\section*{Inferring varactor parameters from upconverter gain}

A model accumulation varactor in a 65 nm CMOS process converts 5 GHz to 60 GHz under a 55 GHz pump. Source and load are adjusted for maximum gain. The following data are made for the exercise and rounded; the errors are independent standard uncertainties, and the frequencies are taken as error-free.

\begin{itemize}
\item Maximum available gain: $L=10\log_{10}G=$ 8.5 dB, with $\sigma_L=$ 0.2 dB.
\item Source resistance at this maximum: $R_g=$ 19.0 $\Omega$, with $\sigma_R=$ 0.5 $\Omega$.
\end{itemize}

Find the series resistance $R_s$ and the elastance coefficient $S_1$, with their uncertainties.

\subsection*{Model}

Let the pumped incremental elastance be $S(t)=S_0+2S_1\cos\omega_pt$, with $S_1>0$, and let $R_s$ be constant. Lossless filters connect the source at $\omega_1$ and the load at $\omega_2=\omega_1+\omega_p$; the small-signal current is zero at every other sideband. With time factor $e^{j\omega t}$, the charge amplitudes are $I_k/(j\omega_k)$, so
\begin{equation}
\begin{pmatrix}V_1\\V_2\end{pmatrix}=
\begin{pmatrix}R_s+S_0/(j\omega_1)&S_1/(j\omega_2)\\
S_1/(j\omega_1)&R_s+S_0/(j\omega_2)\end{pmatrix}
\begin{pmatrix}I_1\\I_2\end{pmatrix}.
\end{equation}

Define $x=S_1^2/(\omega_1\omega_2R_s^2)$ and $r=R_g/R_s$, and let $X$ be the total reactance of the input loop. The output resistance is
\begin{equation}
R_{\mathrm{out}}=R_s+\frac{xR_s^2(R_s+R_g)}{(R_s+R_g)^2+X^2}.
\end{equation}
It is positive, so a conjugate-matched load extracts the available output power. Dividing this power by the power available from the source gives
\begin{equation}
G_a=\frac{|Z_{21}|^2R_g}{[(R_s+R_g)^2+X^2]R_{\mathrm{out}}}
=\frac{\omega_2}{\omega_1}\frac{xr}{(1+r)^2+x(1+r)+X^2/R_s^2}.
\end{equation}
The gain is largest at $X=0$. There the denominator divided by $r$ is $r+(1+x)/r+2+x$, which is smallest at $r=u=\sqrt{1+x}$. Hence
\begin{equation}
G=\frac{\omega_2}{\omega_1}\frac{x}{(1+\sqrt{1+x})^2},\qquad R_g=R_s\sqrt{1+x}.
\end{equation}

\subsection*{Inversion}

Put $g=G\omega_1/\omega_2$. Since $x=u^2-1$, the gain equation becomes $g=(u-1)/(u+1)$, so $u=(1+g)/(1-g)$ and
\begin{equation}
R_s=R_g\frac{1-g}{1+g},\qquad
S_1=R_g\sqrt{\omega_1\omega_2}\,\frac{2\sqrt g}{1+g}.
\end{equation}
The data give $g=$ 0.590, $u=$ 3.88 and $x=$ 14.0. Therefore $R_s=$ 4.90 $\Omega$ and $S_1=$ 2.00 $\mathrm{pF^{-1}}$.

\subsection*{Error propagation}

To first order, $\delta g/g=(\ln10/10)\,\delta L$. Differentiating the logarithms of the two results gives
\begin{align}
\frac{\delta R_s}{R_s}&=\frac{\delta R_g}{R_g}-\frac{2g}{1-g^2}\frac{\delta g}{g},\\
\frac{\delta S_1}{S_1}&=\frac{\delta R_g}{R_g}+\frac{1-g}{2(1+g)}\frac{\delta g}{g}.
\end{align}
Because the two data errors are independent, their contributions add in quadrature:

\begin{center}
\begin{tabular}{lccc}
Relative error & from $R_g$ & from $L$ & total\\
\hline
$R_s$ & 2.6\% & 8.3\% & 8.7\%\\
$S_1$ & 2.6\% & 0.59\% & 2.7\%
\end{tabular}
\end{center}

The results are $R_s=$ 4.90 $\pm$ 0.43 $\Omega$ and $S_1=$ 2.00 $\pm$ 0.05 $\mathrm{pF^{-1}}$. The gain reading contributes more to the error in $R_s$; the source-resistance reading contributes more to the error in $S_1$.

The contribution of the gain reading to the relative error in $R_s$ rises with $L$ and overtakes that of the source-resistance reading at 5.0 dB, whereas its contribution to the error in $S_1$ falls and stays below that of $R_g$ throughout the plotted range. The first-order contributions are plotted against the maximum available gain, with the frequencies, $R_g=$ 19.0 $\Omega$, $\sigma_R=$ 0.5 $\Omega$ and $\sigma_L=$ 0.2 dB held fixed.

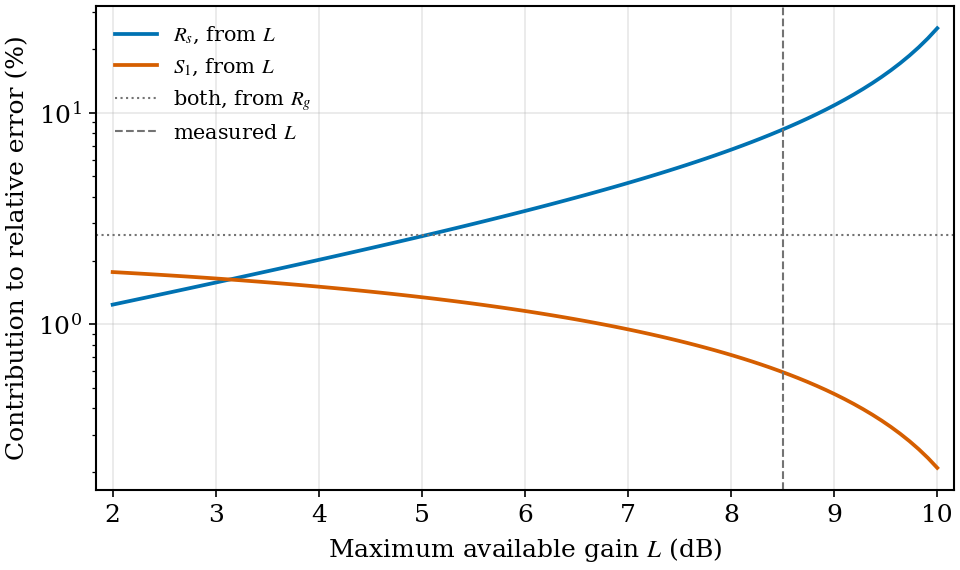

